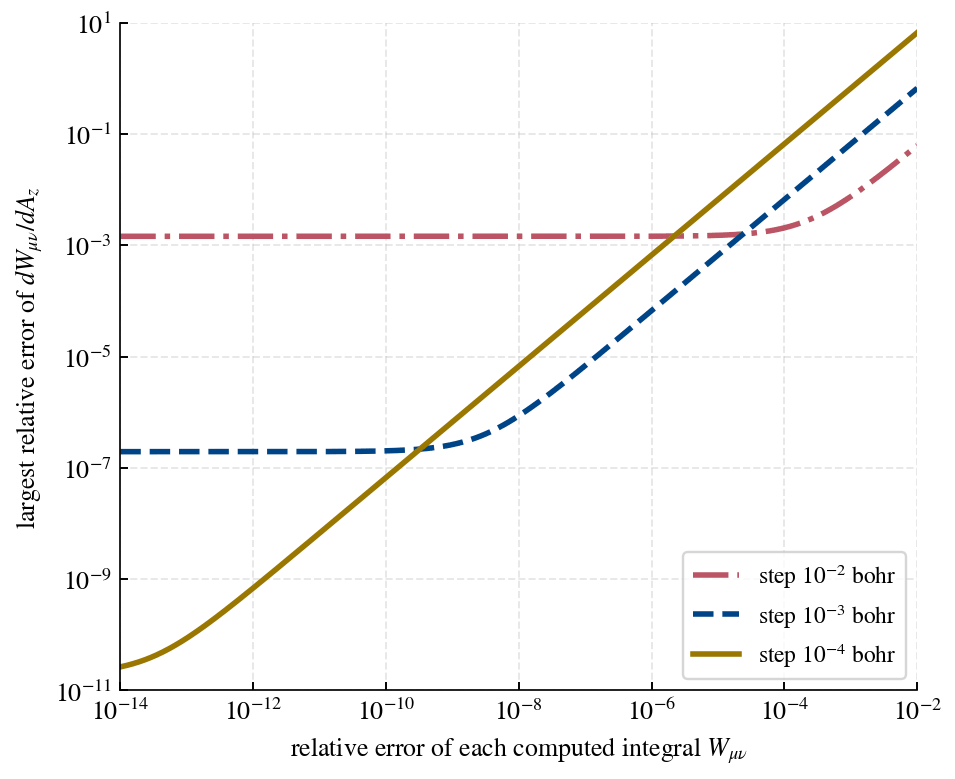

**Prediction: enlarge the model tenfold, keep the three steps, and the finest step will no longer be the best choice anywhere in this frame.**

The curves belong to one element of the pVp matrix used in spin-free X2C,

$$W_{\mu\nu}=\int \nabla\chi_\mu\cdot V\,\nabla\chi_\nu\,d^3r ,$$

where $V$ is the attraction of two point charges, 40 and 30, held 0.1 bohr apart. This is a compact model, not a molecule found in nature. Each centre carries one of the two s Gaussians, both with exponent 540 bohr⁻². The derivative with respect to the position $A_z$ of the first nucleus is taken by a five-point difference quotient, with the nucleus and its function displaced together, and compared with the analytic value. The plotted error is a worst case: truncation error plus integral errors whose signs all conspire. A typical run should do better.

Now change the length scale alone. The separation becomes 1 bohr and the exponents become 5.4 bohr⁻², so that the overlap of the two functions stays the same. The charges stay at 40 and 30, and the relative accuracy of the integrals is again the horizontal axis.

**Why the curves change places**

Let $L$ be the length scale and $h$ the step. For normalised functions $W_{\mu\nu}$ scales as $L^{-3}$ and its derivative as $L^{-4}$. These powers cancel in a relative error, which can therefore depend on the step only through $h/L$:

$$\text{error}=t(h/L)+n(h/L)\,\varepsilon .$$

Here $\varepsilon$ is the relative error of each integral, $t$ sets the height of a plateau, and $n$ is the amplification that sets the height of a rising branch. In a model ten times larger, a step of $10^{-2}$ bohr does exactly what $10^{-3}$ bohr does now. Two of the three new curves are thus already in the figure, under other labels:

| step in the enlarged model | predicted curve |
|---|---|
| $10^{-2}$ bohr | today's blue dashed curve |
| $10^{-3}$ bohr | today's olive solid curve |
| $10^{-4}$ bohr | a new line, above today's olive one |

The third curve needs an extrapolation. On the straight part of the olive curve, an integral error of $10^{-12}$ gives a derivative error of about $7\times10^{-10}$, an amplification of 700. Amplification grows as $1/h$, so the new line has about 7000. Its truncation error, which falls as $h^4$, lies far below the frame. The line should therefore run straight from about $7\times10^{-11}$ at the left edge and leave through the top before it reaches the right edge.

**Which step wins where**

Today each step has its own territory. Follow the lowest curve from left to right: it is olive, then blue, then red, with two handovers.

In the enlarged model only one handover should remain in view. It lies exactly where blue and olive cross now, but it separates the steps $10^{-3}$ bohr, on its left, and $10^{-2}$ bohr, on its right.

The other handover has moved out of the frame. Two neighbouring steps cross where the plateau of the coarser one meets the rising branch of the finer one. With $t\propto h^4$ and $n\propto 1/h$, that integral error scales as $h^5$. The crossing between $10^{-3}$ and $10^{-4}$ bohr should thus lie five decades to the left of today's blue–olive crossing. Count the decades from that crossing to the left edge: there are fewer than five. The margin is only about half a decade, but the left edge confirms it. There the step $10^{-3}$ bohr inherits the olive starting value, about $3\times10^{-11}$, against $7\times10^{-11}$ for the finest step.

The best error attainable with these three steps stays the same at every integral accuracy to the left of today's red–blue crossing. To the right of it, the enlarged model does worse, because no step inherits the red curve. At the right edge the loss is about a factor of ten. A step of $10^{-1}$ bohr would recover it in full.

**One step for both models**

Suppose a test suite contains the compact and the enlarged model, with integrals good to $10^{-8}$. The compact model prefers $10^{-3}$ bohr and the enlarged one $10^{-2}$ bohr, each with an error bound near $9\times10^{-7}$. If one step must serve both, compare the worse result of each:

- $10^{-2}$ bohr: the compact model sits on the red plateau, above $10^{-3}$.
- $10^{-3}$ bohr: the enlarged model takes today's olive value, about $7\times10^{-6}$.
- $10^{-4}$ bohr: the enlarged model reaches about $7\times10^{-5}$.

The middle step is the one to use. A step too coarse by a factor of ten can cost three decades here, while one too fine by the same factor costs about one.

**How the prediction could fail**

The first two rows of the table allow no adjustment: the recomputed curves must fall on the present ones. If a plateau misses, some length was left unscaled, most likely an exponent, which must fall by a factor of 100 when distances grow by 10.